# How fast does surface diffusion break up a ligament in porous Ge-rich SiGe?

**Question.** I anneal a porous layer of Ge-rich SiGe in hydrogen and want to know whether its ligaments survive. I model one ligament as a long solid cylinder of radius $R$ whose atoms move along the surface. If the radius has a slight ripple, does the ripple decay or grow? Which wavelength grows fastest, and on what time scale? I would like a derivation I can follow line by line, and then numbers for a ligament of radius 10 nm annealed for 60 s at 723 K.

---

**Answer.** An axisymmetric ripple of wavenumber $q$ grows if $qR<1$. The fastest-growing wavelength is $2\pi\sqrt2\,R$, and its amplitude grows by a factor $e$ in the time $4R^4/B$, where $B$ collects the material parameters. The derivation follows.

## Premises and conventions

1. The ligament is an infinitely long, stress-free solid cylinder. Its composition stays uniform, so the alloy is treated as one effective species of atomic volume $\Omega$.
2. The surface energy per area $\gamma$ is constant and isotropic.
3. Atoms move by surface diffusion alone. There is no evaporation, deposition, etching or bulk diffusion. Hydrogen enters through the values of $\gamma$ and the surface diffusivity $D_s$.
4. $N_s$ atoms per area take part in the diffusion. $D_s$ and $N_s$ are constant over the surface, and the flux is linear in the gradient of the chemical potential.
5. The ripple is small: its height is much less than $R$ and its slope is much less than 1. Terms of second order in the height and its derivatives are dropped from the equation of motion.

The curvature $\kappa$ is the sum of the two principal curvatures, positive where the solid is convex, so a smooth cylinder has $\kappa=1/R$. The normal velocity $v_n$ is positive outward. The chemical potential $\mu$ is measured from that of a flat surface. $\nabla_s$ denotes the gradient along the surface, and $k$ is Boltzmann's constant.

## Step 1: curvature sets the chemical potential

Move a surface patch of area $dA$ outward by a small distance $\delta n$. With principal radii $R_1$ and $R_2$, its area is multiplied by

$$\left(1+\frac{\delta n}{R_1}\right)\left(1+\frac{\delta n}{R_2}\right)=1+\kappa\,\delta n+O(\delta n^2).$$

If $\delta n$ varies along the surface, the tilt adds area of second order in its gradient. To first order, the surface energy therefore rises by $\gamma\kappa\,\delta n\,dA$, while the solid gains the volume $\delta n\,dA$. One atom adds the volume $\Omega$, hence

$$\mu=\gamma\,\Omega\,\kappa .$$

## Step 2: the equation of motion

The force on a diffusing atom is $-\nabla_s\mu$. By the Nernst–Einstein relation its mobility is $D_s/(kT)$, so the flux, in atoms per length and time, is

$$\mathbf J=-\frac{D_sN_s}{kT}\nabla_s\mu .$$

Count the diffusing atoms as part of the solid. Where more atoms arrive than leave, the solid grows outward, and each atom brings the volume $\Omega$:

$$v_n=-\Omega\,\nabla_s\!\cdot\mathbf J .$$

Inserting $\mathbf J$ and $\mu$, with all coefficients constant, gives

$$v_n=B\,\nabla_s^2\kappa,\qquad B=\frac{D_s\,\gamma\,\Omega^2N_s}{kT}.$$

The unit of $B$ is length to the fourth power per time.

## Step 3: curvature of the rippled cylinder

Write the surface in cylindrical coordinates as $r=R+\eta(\theta,z,t)$. It is the zero level of $F=r-R-\eta$, and its outward unit normal is $\mathbf n=\nabla F/|\nabla F|$. Since $|\nabla F|$ differs from 1 in second order,

$$\mathbf n\simeq\left(1,\;-\frac{1}{r}\frac{\partial\eta}{\partial\theta},\;-\frac{\partial\eta}{\partial z}\right)$$

in the $(r,\theta,z)$ directions. The curvature is the divergence of this normal:

$$\kappa=\nabla\!\cdot\mathbf n\simeq\frac1r-\frac1{r^2}\frac{\partial^2\eta}{\partial\theta^2}-\frac{\partial^2\eta}{\partial z^2}.$$

On the surface, $1/r=1/(R+\eta)\simeq 1/R-\eta/R^2$. In the second term, which is already of first order, $r$ may be replaced by $R$. Thus

$$\kappa\simeq\frac1R-\frac{\eta}{R^2}-\frac1{R^2}\frac{\partial^2\eta}{\partial\theta^2}-\frac{\partial^2\eta}{\partial z^2}.$$

## Step 4: growth rate of each mode

The normal velocity is $v_n=(\partial\eta/\partial t)/|\nabla F|\simeq\partial\eta/\partial t$. The constant $1/R$ has no surface gradient, so $\nabla_s^2$ acts on a quantity of first order. It may therefore be taken on the smooth cylinder:

$$\nabla_s^2\simeq\Delta,\qquad \Delta=\frac{\partial^2}{\partial z^2}+\frac1{R^2}\frac{\partial^2}{\partial\theta^2}.$$

The linear equation of motion becomes

$$\frac{\partial\eta}{\partial t}=-B\,\Delta\left(\Delta+\frac1{R^2}\right)\eta .$$

Its coefficients are constant, so Fourier modes evolve independently. For $\eta=\varepsilon(t)\cos(qz)\cos(m\theta)$ with $m=0,1,2,\dots$, the operator $\Delta$ gives the factor $-(q^2+m^2/R^2)$. Hence $\dot\varepsilon=\sigma_m\varepsilon$ with

$$\sigma_m=\frac{B}{R^4}\,(x^2+m^2)\,(1-x^2-m^2),\qquad x=qR .$$

For $m\ge1$ the last factor is never positive, so no such mode grows. The case $m=1$, $q=0$ has zero rate because it is a sideways shift of the whole cylinder.

The growing modes therefore have $m=0$, and their rate is

$$\boxed{\;\sigma(q)=\frac{B}{R^4}\,(qR)^2\left[1-(qR)^2\right]\;}$$

This is positive for $0<qR<1$, which means for wavelengths longer than the circumference $2\pi R$.

The sign can be read from the curvature, which for $m=0$ is

$$\kappa\simeq\frac1R+\left(q^2-\frac1{R^2}\right)\eta .$$

At a neck $\eta<0$. If $qR<1$, the neck has the higher curvature and the higher chemical potential, so atoms leave it and it thins further. If $qR>1$, the curvature along the axis outweighs this effect and the neck fills.

## Step 5: the fastest wavelength

Completing the square in $x^2$ gives

$$x^2(1-x^2)=\frac14-\left(x^2-\frac12\right)^2 .$$

The maximum is $1/4$, reached at $x^2=1/2$. Therefore

$$\boxed{\;\lambda_m=2\pi\sqrt2\,R,\qquad \tau=\frac1{\sigma_{\max}}=\frac{4R^4}{B}\;}$$

Here $\tau$ is the time in which the amplitude of this mode grows by a factor $e$.

$qR$ is the variable in this plot of the scaled growth rate $\sigma R^4/B$ for axisymmetric ripples ($m=0$); in these units the curve is the same for every $R$ and $B$. The rate rises from zero to its maximum of 1/4 at $qR=1/\sqrt2$, then drops back to zero at $qR=1$. Beyond that point it is negative and ever steeper, so shorter ripples decay.

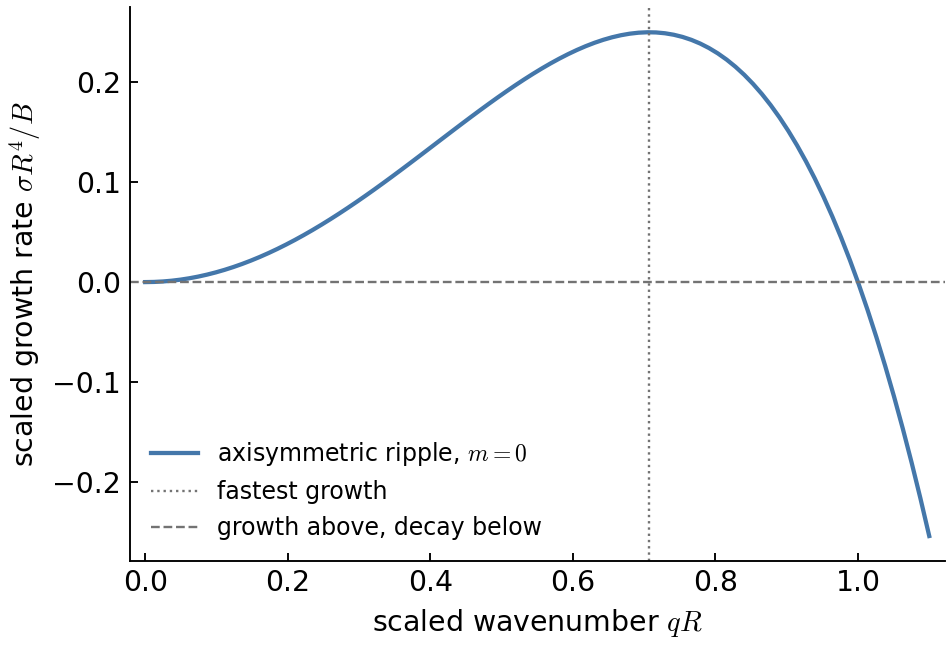

The same square shows how sharply the wavelength is selected. If all modes start with equal amplitude, then after a time $t$ a mode's amplitude relative to the fastest one is

$$\exp\left[-\frac{4t}{\tau}\left(x^2-\frac12\right)^2\right].$$

It has fallen to $1/e$ at $x^2=\tfrac12\pm\tfrac12\sqrt{\tau/t}$. For $t>\tau$ both values are positive and define a band of wavelengths around $\lambda_m$.

## Step 6: an independent check by energy balance

The growth rate also follows without the curvature formula. Take $r=r_0+\varepsilon\cos qz$. Conservation of volume requires $r_0^2+\varepsilon^2/2=R^2$, so $r_0\simeq R-\varepsilon^2/(4R)$. The area per length is $2\pi$ times the average of $r\sqrt{1+r'^2}$ over a wavelength, where $r'=dr/dz$. To second order this average is $r_0+Rq^2\varepsilon^2/4$. Relative to the smooth cylinder, the surface energy per length changes by

$$\Delta E=\frac{\pi\gamma\varepsilon^2}{2R}\left(q^2R^2-1\right).$$

It falls precisely when $qR<1$.

Now find the dissipation. Conservation of atoms, $\dot\varepsilon\cos qz=-\Omega\,\partial J/\partial z$, gives $J=-\dot\varepsilon\sin(qz)/(\Omega q)$. The power dissipated per area is $-J\,\partial\mu/\partial z=J^2kT/(D_sN_s)$. Averaging $\sin^2$ to $1/2$ and multiplying by the circumference gives the power per length

$$P=\pi R\,\frac{\dot\varepsilon^2}{\Omega^2q^2}\,\frac{kT}{D_sN_s}=\frac{\pi R\,\gamma\,\dot\varepsilon^2}{B\,q^2}.$$

Setting $P=-d(\Delta E)/dt=(\pi\gamma/R)(1-q^2R^2)\,\varepsilon\dot\varepsilon$ and dividing by $\dot\varepsilon$ yields

$$\dot\varepsilon=\frac{Bq^2}{R^2}\left(1-q^2R^2\right)\varepsilon,$$

which is the boxed growth rate again.

## Step 7: from growth time to break-up

The time $\tau$ describes growth by a factor $e$, so a break-up time also needs the initial amplitude $\varepsilon_0$ of the fastest mode. I define a nominal break-up time $t_b$ by continuing the exponential law until $\varepsilon=R$, where the neck radius $R-\varepsilon$ reaches zero:

$$t_b=\tau\ln\frac{R}{\varepsilon_0}=\frac{4R^4}{B}\ln\frac{R}{\varepsilon_0}.$$

This continuation leaves the small-amplitude premise, so $t_b$ is an extrapolated estimate. At a fixed ratio $\varepsilon_0/R$, it puts the largest radius that breaks up within an anneal of duration $t_a$ at

$$R_c=\left[\frac{B\,t_a}{4\ln(R/\varepsilon_0)}\right]^{1/4}.$$

For the size of the fragments, suppose that each wavelength $\lambda_m$ ends as one sphere of radius $a$. Equal volumes require $\tfrac43\pi a^3=\pi R^2\lambda_m$, so

$$a=\left(\frac{3\pi}{\sqrt2}\right)^{1/3}R .$$

The surface area per volume is $3/a$ for the sphere and $2/R$ for the cylinder without its ends. Since the volumes are equal, the ratio of final to initial area is $3R/(2a)=$ 0.797, and the break-up lowers the surface energy.

## Numbers for your anneal

The values below define a model ligament, and the results belong to that model. The radius, temperature and duration are yours. The other inputs are assumed:

| Quantity | Value | Status |
|---|---|---|
| Radius $R$ | 10 nm | given |
| Temperature $T$ | 723 K | given |
| Anneal time $t_a$ | 60 s | given |
| Surface diffusivity $D_s$ at $T$, in hydrogen | 10000 nm²/s | assumed |
| Surface energy $\gamma$ | 1 J/m² | assumed |
| Atomic volume $\Omega$ | 0.022 nm³ | assumed |
| Diffusing atoms per area $N_s$ | 7 nm⁻² | assumed |
| Initial amplitude ratio $\varepsilon_0/R$ | 0.05 | assumed |

**Kinetic coefficient.** The definition of $B$ gives 3390 nm⁴/s.

**Wavelength.** Ripples longer than $2\pi R=$ 62.8 nm grow, and the fastest has $\lambda_m=$ 88.9 nm.

**Time.** The growth time is $\tau=$ 11.8 s. With the assumed initial ripple, the nominal break-up time is $t_b=$ 35.3 s. This is shorter than your anneal, so the model ligament breaks up.

**Spread.** At $t_b$, the $1/e$ band of Step 5 runs from 70.7 nm to 137 nm.

**Fragments.** One sphere per fastest wavelength has the radius $a=$ 18.8 nm.

**Which ligaments survive?** For the same $\varepsilon_0/R$, the limiting radius is $R_c=$ 11.4 nm. A ligament of twice your radius needs 16 times as long, 565 s, and therefore outlasts the 60 s anneal in this model.